## Lateral equilibrium in a columnar barrier

Copper diffuses along $z$ through a tantalum layer made of square columns with repeat distance $d$. The boundaries between columns have width $\delta$ and run parallel to $z$. Each column has a lattice core of side $a=d-\delta$, so the boundary fraction of the cross-section is

$$f=1-\frac{a^2}{d^2}=\frac{2\delta}{d}-\frac{\delta^2}{d^2},$$

which is $2\delta/d$ to first order in $\delta/d$. The lattice and boundary diffusivities $D$ and $D_{gb}$ are constant, with $D_{gb}>D$. Concentrations are per unit volume, and the segregation factor $s$ is constant: where core and boundary meet, $c_{gb}=s\,c$.

In Harrison type A kinetics the effective diffusivity is

$$D_{\rm eff}=\frac{(1-f)D+fs\,D_{gb}}{1-f+fs}.$$

The assumption examined here is lateral equilibrium: at each depth, the whole core has the concentration $c_{gb}/s$.

### Where the assumption enters

Let a thin deposit be placed at $z=0$ at time zero, and let that surface then be sealed. The layer is deep enough to be treated as a half-space. Let $q(t)$ be the fraction of all solute that sits in boundaries.

Multiply the diffusion equations by $z^2$ and integrate over the volume. Lateral exchange moves solute at fixed $z$ and cancels from the sum. Two integrations by parts in $z$ leave

$$\frac{d\langle z^2\rangle}{dt}=2\left[D+(D_{gb}-D)\,q(t)\right].$$

This equation does not need lateral equilibrium. The assumption enters when $q(t)$ is replaced by its equilibrium value

$$q_\infty=\frac{fs}{1-f+fs}.$$

The bracket then equals $D_{\rm eff}$. For $s=1$, $q_\infty=f$ and the Hart equation $D_{\rm eff}=(1-f)D+fD_{gb}$ follows.

Without the assumption, define an apparent diffusivity $D_{\rm app}=\langle z^2\rangle/2t$. Integration in time gives

$$D_{\rm app}=D_{\rm eff}-\frac{D_{gb}-D}{t}\int_0^t\left[q_\infty-q(t')\right]dt'.$$

The correction is thus set by the redistribution of solute between cores and boundaries.

### The redistribution integral

Let $m(x,y,t)$ be the core concentration integrated over $z$, normalised to one unit of solute per column. It obeys $\partial_t m=D\nabla^2m$ in the square of side $a$. The boundary network is taken as laterally level, so $m$ has a single value on the edge of the square. This is the leading order in $Da/(s\delta D_{gb})$, the ratio obtained by balancing diffusion along a wall against exchange with the core.

Initially the core is uniform and a fraction $q_0$ of the solute is in the boundaries. Define

$$g(x,y)=\int_0^\infty\left[m(x,y,t)-m_\infty\right]dt .$$

The initial and final core concentrations are $(1-q_0)/a^2$ and $m_\infty=(1-q_\infty)/a^2$. Integrating the diffusion equation over time therefore gives

$$\nabla^2g=-\frac{q_\infty-q_0}{Da^2}.$$

Let $w$ solve $\nabla^2w=-1$ with $w=0$ on the edge. Then

$$g=g_e+\frac{q_\infty-q_0}{Da^2}\,w,$$

where $g_e$ is the constant edge value. The boundary contribution to the solute integral is $s f d^2g_e$. Conservation of solute requires

$$a^2g_e+\frac{q_\infty-q_0}{D}\,\overline w+s f d^2g_e=0,$$

with $\overline w$ the mean of $w$ over the square. Since $a^2=(1-f)d^2$, solving for $g_e$ yields

$$\int_0^\infty(q_\infty-q)\,dt=-s f d^2g_e=\frac{q_\infty(q_\infty-q_0)\,\overline w}{D}.$$

With the origin at a corner of the square, the function $w$ is

$$w=\frac{x(a-x)}{2}-\frac{4a^2}{\pi^3}\sum_{n\ \rm odd}\frac{\sin(n\pi x/a)}{n^3}\,\frac{\cosh[n\pi(y-a/2)/a]}{\cosh(n\pi/2)},$$

where $n$ runs over positive odd integers. The first term supplies the Laplacian $-1$; each term of the sum is harmonic. At $y=0$ and $y=a$ the sum is the sine series of the first term, so $w$ vanishes there. Averaging over the square gives $\overline w=\kappa a^2$, with

$$\kappa=\frac1{12}-\frac{16}{\pi^5}\sum_{n\ \rm odd}\frac{\tanh(n\pi/2)}{n^5}.$$

Its value is 0.03514.

### The first correction

Because $(D_{gb}-D)q_\infty=D_{\rm eff}-D$, extending the time integral to infinity gives

$$D_{\rm app}\simeq D_{\rm eff}(1-\varepsilon),\qquad
\varepsilon=\left(1-\frac{D}{D_{\rm eff}}\right)(q_\infty-q_0)\,\frac{\kappa a^2}{Dt}.$$

The part of the integral beyond $t$ can be bounded. A lateral mode $v$, with constant edge value $v_e$, decays at a rate given by the stationary values of

$$\mu[v]=\frac{D\int|\nabla v|^2\,dx\,dy}{\int v^2\,dx\,dy+s f d^2v_e^2}.$$

The lowest rate is zero and belongs to equilibrium. By the Courant–Fischer max–min theorem, the next rate is at least the minimum of $\mu$ under any one linear constraint. The constraint $v_e=0$ gives the lower bound $\mu_1=2\pi^2D/a^2$.

The initial state is a constant plus a multiple of the function that is 1 in the boundary and 0 in the core. The fraction $q$ is the weighted inner product of the state with that same function. All decaying terms in $q_\infty-q$ therefore have the sign of $q_\infty-q_0$, and

$$|q_\infty-q(t)|\le|q_\infty-q_0|\,e^{-\mu_1t}.$$

Integrating from $t$ to infinity shows that the omitted part, relative to the full integral, is at most

$$\eta=\frac{e^{-\mu_1t}}{2\pi^2\kappa q_\infty}.$$

The omitted part has the same sign as the full integral. The magnitude of the true relative departure is therefore no larger than $|\varepsilon|$.

### Size for the columnar model

The model has $d=$ 20 nm at 900 K. Its assumed parameters at this temperature are:

- $D=$ 10⁻¹⁹ $\mathrm{m^2\,s^{-1}}$ and $D_{gb}=$ 10⁻¹⁶ $\mathrm{m^2\,s^{-1}}$;
- $\delta=$ 0.5 nm and $s=$ 10.

They give $f=$ 0.0494, $q_\infty=$ 0.342 and $D_{\rm eff}=$ 3.43 × 10⁻¹⁷ $\mathrm{m^2\,s^{-1}}$. The ratio $Da/(s\delta D_{gb})$ is 0.00390.

A deposit spread evenly over the cross-section has $q_0=f$. The correction is then:

| $t$ (s) | $\sqrt{Dt}/d$ | $\varepsilon$ (%) | bound $\eta$ |
|---:|---:|---:|---:|
| 1200 | 0.548 | 3.25 | 0.00831 |
| 2400 | 0.775 | 1.62 | 1.64 × 10⁻⁵ |
| 3600 | 0.949 | 1.08 | 3.23 × 10⁻⁸ |

The apparent diffusivity lies below $D_{\rm eff}$ because the boundaries start with less than their equilibrium share of solute. If all solute starts in the boundaries, $q_0=1$ and the sign reverses: at 3600 s, $\varepsilon=$ −2.44 %. If $q_0=q_\infty$ and core and boundary start in equilibrium, $q$ stays constant and $D_{\rm app}=D_{\rm eff}$ at every time. An evenly spread deposit with $s=1$ is such a case.

Since $|q_\infty-q_0|\le1$ and $0<1-D/D_{\rm eff}<1$, the derivation also gives a bound free of the assumed diffusivity ratio and segregation factor:

$$\left|\frac{D_{\rm app}}{D_{\rm eff}}-1\right|<\frac{\kappa a^2}{Dt}.$$

When the lattice diffusion length $\sqrt{Dt}$ equals the core side $a$, the departure in mean-square depth is below 3.51 %. Under the stated premises, $D_{\rm eff}$ thus describes this moment to that accuracy before the lattice diffusion length greatly exceeds the column size.

The plot below shows the relative departure $-\varepsilon$ against time for three initial distributions, with $d=$ 20 nm and the assumed parameters of the columnar model held fixed. Solute that starts entirely in the boundaries raises the apparent diffusivity, an evenly spread deposit lowers it, and both departures shrink as $1/t$. The bound $\kappa a^2/(Dt)$, which limits the magnitude for either sign, is drawn on the positive side only; it falls to 3.51 % at the marked time, 3800 s, when $\sqrt{Dt}=a$.

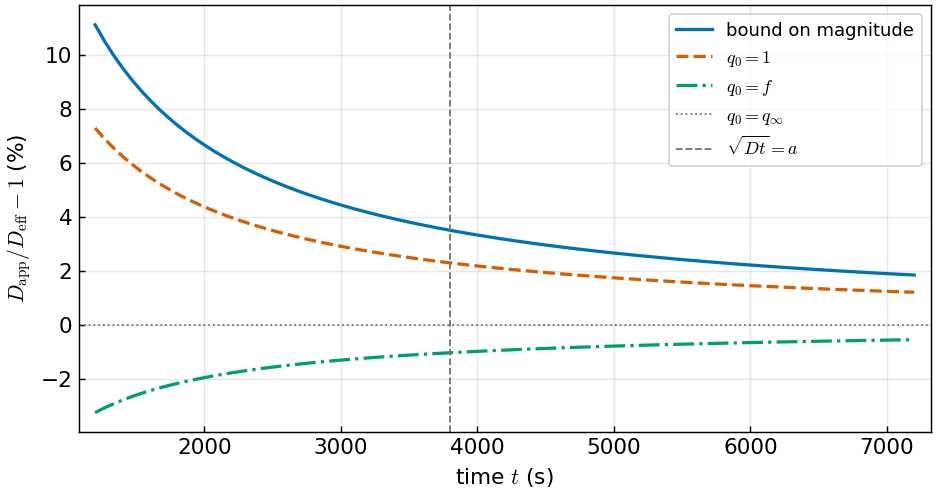

